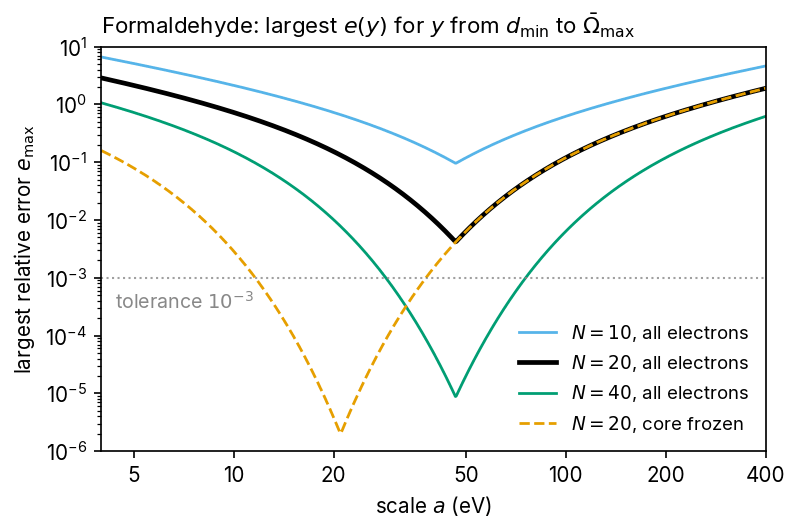

The correlation energy of formaldehyde in the random-phase approximation (PBE orbitals, def2-SVP basis) is an integral over frequency $\omega$, here done with $N$ quadrature points. The scale $a$ stretches the grid. The integrand can be built from terms of the form $1/(\omega^2+y^2)$, where the energy $y$ runs from each orbital gap up to the corresponding excitation energy, and $e(y)$ is the relative error in integrating such a term. The plotted $e_{\mathrm{max}}$ is the largest $e(y)$ between the smallest orbital gap, $d_{\mathrm{min}}=3.59$ eV, and the highest excitation energy, $\bar\Omega_{\mathrm{max}}$. It is not the relative error of the total energy.

**Your task**

1. Every curve has two branches that meet in a sharp minimum. One branch is governed by $d_{\mathrm{min}}$, the other by $\bar\Omega_{\mathrm{max}}$. Identify them from the shapes.
2. A program must use one fixed $a$ for two jobs: all electrons with $N=40$, and frozen core with $N=20$. Choose the $a$ that makes the larger of the two $e_{\mathrm{max}}$ as small as possible.

**Line of reasoning**

Compare the black and the dashed orange curves. They share $N$ and $d_{\mathrm{min}}$; freezing the core only lowers $\bar\Omega_{\mathrm{max}}$, from 605 to 123 eV. To the right of the black minimum they coincide, so the error there doesn't depend on the top of the spectrum. The rising branch therefore belongs to $d_{\mathrm{min}}$, and the falling branch, which moves when the core is frozen, to $\bar\Omega_{\mathrm{max}}$.

Now take the two jobs, teal and dashed orange. Follow each minimum vertically to the other curve: the best scale for either job puts the other above the dotted tolerance. The choice must lie between the minima, where teal still falls and orange already rises. Moving left from their crossing makes teal worse, and moving right makes orange worse. The crossing is the best compromise, and it lies below the tolerance by about a factor of three. Read your $a$ straight down from it.

The branch assignment lets you check that reading. For small errors, $e\simeq 2r^{2N}$ with $r=(y-a)/(y+a)$. When $a$ is far from both ends of the spectrum,

$$e_{\mathrm{falling}}\simeq 2\,e^{-4Na/\bar\Omega_{\mathrm{max}}},\qquad e_{\mathrm{rising}}\simeq 2\,e^{-4Nd_{\mathrm{min}}/a}.$$

Here the $e$ on the right is Euler's number. Equating teal's falling branch ($N=40$) with orange's rising branch ($N=20$) gives

$$a^2\simeq\tfrac12\,d_{\mathrm{min}}\bar\Omega_{\mathrm{max}},$$

with the all-electron $\bar\Omega_{\mathrm{max}}$. The teal minimum itself lies at $a=\sqrt{d_{\mathrm{min}}\bar\Omega_{\mathrm{max}}}$. So divide its position on the axis by $\sqrt2$: you should land on the scale you chose. The frozen-core $\bar\Omega_{\mathrm{max}}$ has dropped out, because at this crossing the orange curve is limited only by the smallest gap.